Margin comments on the small-cell renormalisation of percolation

1. At "open with probability p"

Premise P1: the elements of a lattice, either its sites or its bonds, are open with probability p and closed with probability q = 1 − p, independently of one another. A cluster is a maximal set of sites joined by paths of open neighbouring sites, or by paths of open bonds. Let g(r) be the probability that two sites r spacings apart along a lattice axis belong to the same finite cluster. The connectivity length ξ(p) is defined by 1/ξ = −lim (ln g)/r as r → ∞. It is a pure number; with lattice spacing a, the physical length is aξ. If ξ diverges at a point p*, its exponent is defined by

ν = lim [ln ξ(p) / ln(1/|p − p*|)] as p → p*.  (1)

A power law ξ ∝ |p − p*|^(−ν) satisfies this definition.

2. At "replace each cell by one element"

Premise P2: the cells form a lattice of the original type with spacing ba, where b > 1. A fixed rule declares a coarse element open or closed from the states of n original elements, and opening an original element never closes the coarse one. By P1, a configuration with k open elements has probability pᵏqⁿ⁻ᵏ. If the rule accepts cₖ such configurations, the coarse element is open with probability

p′ = R(p) = Σₖ cₖ pᵏ qⁿ⁻ᵏ.  (2)

Thus R is a polynomial. A fixed point is a solution of R(p*) = p*.

3. At "the length is unchanged"

Equation (2) describes one coarse element. Passing to clusters takes a closure assumption.

Premise P3: the coarse elements are treated as independent, each open with probability R(p), and the coarse lattice is assigned the same physical connectivity length as the original. The same function ξ then describes both lattices, and aξ(p) = baξ(R(p)). Writing pₘ for the probability after m steps,

ξ(R(p)) = ξ(p)/b,  and so  ξ(p) = bᵐ ξ(pₘ).  (3)

No finite positive value of ξ satisfies (3) at a fixed point.

Premise P4: between consecutive fixed points, ξ is finite, positive and continuous.

4. At "linearise about the fixed point"

Let λ be the slope dR/dp at p*, and suppose λ > 1. Put δ = |p − p*| and δₘ = |pₘ − p*|. Choose ε > 0 with λ − ε > 1. Since R is differentiable, there is a distance D such that each step starting within D of p* multiplies the distance by a factor between λ − ε and λ + ε. Take D small enough that no other fixed point lies within (λ + ε)D of p*.

Start with 0 < δ < D, and let m be the first step at which δₘ ≥ D. Then

D ≤ δₘ ≤ (λ + ε)D  and  (λ − ε)ᵐ δ ≤ δₘ ≤ (λ + ε)ᵐ δ.

Combining these and taking logarithms gives

ln(D/δ)/ln(λ + ε) ≤ m ≤ ln[(λ + ε)D/δ]/ln(λ − ε).

By (3), ln ξ(p) = m ln b + ln ξ(pₘ). The last term is bounded independently of δ, because pₘ lies in a closed range free of fixed points, where P4 applies. Divide by ln(1/δ) and let δ → 0. The ratio in (1) is confined between ln b/ln(λ + ε) and ln b/ln(λ − ε). Since ε can be as small as we please,

ν = ln b / ln λ.  (4)

This holds under P1 to P4 at a fixed point with λ > 1. The divergence of ξ has followed from the premises.

5. At "the slope of the map"

Give each of the n elements its own probability. The probability of an open coarse element is linear in each of these. Its derivative with respect to one of them is therefore its value with that element open minus its value with that element closed. By P2, this difference is the probability that the element is pivotal, meaning that switching it switches the coarse element. Setting all the probabilities equal to p and using the chain rule shows that dR/dp is the mean number of pivotal elements. In particular, R is nondecreasing.

6. At "three sites, so b = √3"

Let e₁ and e₂ be unit vectors at 60°, so that e₁·e₂ = 1/2. The triangular lattice consists of the points ie₁ + je₂ with integer i and j. Take the cell {0, e₁, e₂} and translate it by integer combinations of

A₁ = e₁ + e₂,  A₂ = 2e₂ − e₁.

These combinations are the points with i − j divisible by 3. The three sites of the cell have i − j equal to 0, 1 and 2 modulo 3, so every lattice site belongs to one cell and to no other. Also A₁·A₁ = A₂·A₂ = 3 and A₁·A₂ = 3/2. The coarse lattice is therefore triangular, with b = √3.

7. At "majority rule"

Call the cell open when at least two of its sites are open. There are three configurations with two open sites and one with three, so (2) gives

R(p) = 3p²q + p³ = 3p² − 2p³.  (5)

The fixed points follow from the factorisation

R(p) − p = p(1 − p)(2p − 1).

They are 0, 1/2 and 1. For 0 < p < 1/2 the iterates decrease, and a bounded monotone sequence of iterates converges to a fixed point, here the empty lattice p = 0. For 1/2 < p < 1 they increase to the full lattice p = 1. The point p* = 1/2 separates the two flows and is the threshold of the cell model.

The slope is dR/dp = 6p(1 − p), so λ = 3/2. Comment 5 gives the same value: each of the three sites is pivotal when the other two differ, which has probability 1/2 at p*. By (4),

ν = ln √3 / ln(3/2) = 1.355.  (6)

8. At "the square cell is a Wheatstone bridge"

For bonds on the square lattice take b = 2. The cell has the four sites (0,0), (1,0), (0,1) and (1,1), and each site owns the bond to its right and the bond above it. These eight bonds are to be replaced by one horizontal and one vertical coarse bond.

Call the horizontal coarse bond open when open bonds of the cell join the line x = 0 to the line x = 2. The bond from (0,0) to (0,1) lies within the starting line, and the two bonds reaching y = 2 are dead ends within the cell, so these three cannot affect the outcome. Five remain: four horizontal arms in two rows, and the middle bond from (1,0) to (1,1). With each of the two lines merged into a terminal, they form a Wheatstone bridge. The vertical coarse bond is defined by exchanging x and y.

9. At "counting the spanning configurations"

Split the count according to the state of the middle bond. If it is open, a crossing needs at least one left arm and at least one right arm, which has probability

U(p) = (1 − q²)² = 4p² − 4p³ + p⁴.

If it is closed, a crossing needs at least one complete row, which has probability

V(p) = 1 − (1 − p²)² = 2p² − p⁴.

Weighting the two cases gives

R(p) = pU + qV = 2p² + 2p³ − 5p⁴ + 2p⁵.  (7)

Since U(q) = 1 − V(p) and V(q) = 1 − U(p), we have R(1 − p) = 1 − R(p), which forces a fixed point at 1/2. The factorisation

R(p) − p = p(1 − p)(2p − 1)(1 + p − p²)

shows that the fixed points in [0, 1] are again 0, 1/2 and 1, because the last factor is positive there. The flows have the same directions as in comment 7. The slope is

dR/dp = 4p + 6p² − 20p³ + 10p⁴,

so at p* = 1/2 we find λ = 2 + 3/2 − 5/2 + 5/8 = 13/8. By (4),

ν = ln 2 / ln(13/8) = 1.43.  (8)

10. At "treat the coarse lattice like the original"

For both planar cells P3 is an assumption that changes the problem.

The triangular cells share no sites, so they are independent, but the rule can create connections. The sites A₁ + e₁ and A₁ + e₂ lie at least √3 from every site of the cell at the origin. Open these two sites and the whole cell at the origin, and close everything else. Two separate clusters then become two open neighbouring coarse sites, which form one cluster.

The two bridges of a square cell share two bonds, the middle bond of each being an arm of the other. At p = 1/2 let h(s, t) be the crossing probability given the state s of the middle bond and the state t of the shared arm, with 1 for open and 0 for closed. The three remaining bonds give

h(1,1) = 1 − 1/4 = 3/4,
h(1,0) = (1/2)(3/4) = 3/8,
h(0,1) = 1 − (1/2)(3/4) = 5/8,
h(0,0) = (1/2)(1/2) = 1/4.

For the other bridge s and t exchange roles, and its three remaining bonds are different ones. Both coarse bonds are therefore open with probability

(1/4)[h(1,1)² + 2h(1,0)h(0,1) + h(0,0)²] = 35/128.

This exceeds the value 1/4 that P3 assigns to them.

11. At "compare with 4/3"

The Smirnov–Werner theorem gives ν = 4/3 for independent site percolation on the triangular lattice. The value (6) is larger by 1.6%. Since (4) follows from the premises, they cannot all hold for the majority cell on that lattice, and (6) is the exponent of the cell model. If square bonds are assumed to share the exponent 4/3, the bridge value (8) is too large by 7.1%.

12. At "on a chain the closure can be proved"

Two sites r spacings apart on a chain are connected when all r bonds between them are open. For 0 < p < 1 every cluster is finite with probability one, so

g(r) = pʳ,  ξ(p) = −1/ln p.  (9)

This function satisfies P4. Keep every second site, so that b = 2, and call a coarse bond open when both of its bonds are open:

R(p) = p².  (10)

Different coarse bonds contain different original bonds and are independent. Two retained sites are connected after the step precisely when they were connected before it. Accordingly (9) gives ξ(p²) = −1/(2 ln p) = ξ(p)/2, which is (3). Both parts of P3 are thus proved for the chain.

The fixed points are 0 and 1, and every p < 1 flows to 0. At p* = 1, approached from below, the slope is λ = 2, so

ν = ln 2 / ln 2 = 1.

Expanding (9) with δ = 1 − p gives ξ = 1/δ − 1/2 + O(δ), which yields the same exponent directly.

The flow of both planar cells changes direction at p = 1/2, whereas the chain flows towards the empty lattice throughout 0 < p < 1. The curves show the change in one step, R(p) − p, for the maps (5), (7) and (10), so their zeros are the fixed points. Each meets zero at its p* with slope λ − 1, which is 1/2 for the majority cell, 5/8 for the bridge and 1 for the chain.

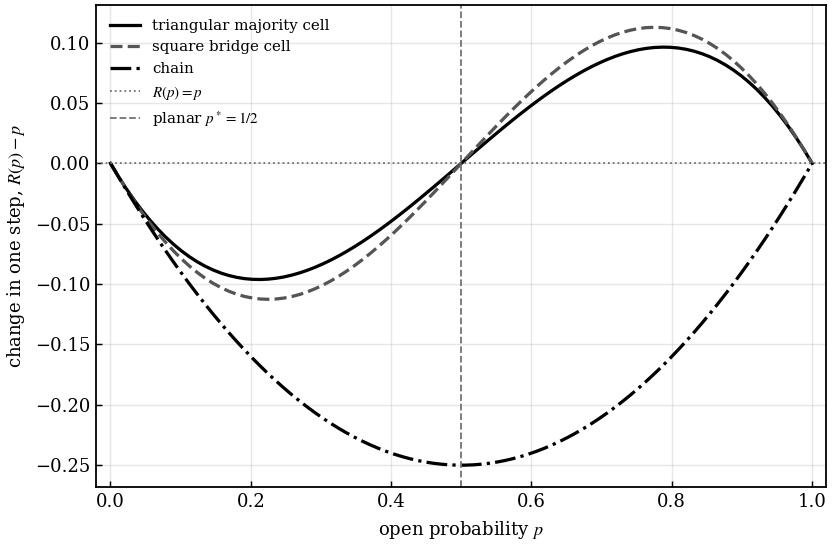

13. At "for example"

Take a model metal line as a chain of segments with an assumed length a = 10 nm. Each segment conducts independently with an assumed probability p₀ = 0.99. Repeated use of (10), with ξ evaluated from (9) at each step, gives:

m | spacing 2ᵐa (nm) | pₘ | ξ(pₘ)
0 | 10 | 0.9900 | 99.5
1 | 20 | 0.9801 | 49.7
2 | 40 | 0.9606 | 24.9
3 | 80 | 0.9227 | 12.4
4 | 160 | 0.8515 | 6.22
5 | 320 | 0.7250 | 3.11
6 | 640 | 0.5256 | 1.55
7 | 1280 | 0.2763 | 0.777

The spacing times ξ(pₘ) is 995 nm in every row; this is the physical connectivity length of the model line. The seventh step is the first at which ξ falls below one coarse spacing. By then a stretch of 1280 nm has become a single bond, and it conducts from end to end with probability 0.276.

In the first step ξ halves while the distance from the fixed point grows by the factor (1 − p₀²)/(1 − p₀) = 1 + p₀ = 1.99. Using this factor in place of λ in (4) gives ln 2/ln(1 + p₀) = 1.007, which tends to ν = 1 as p₀ → 1.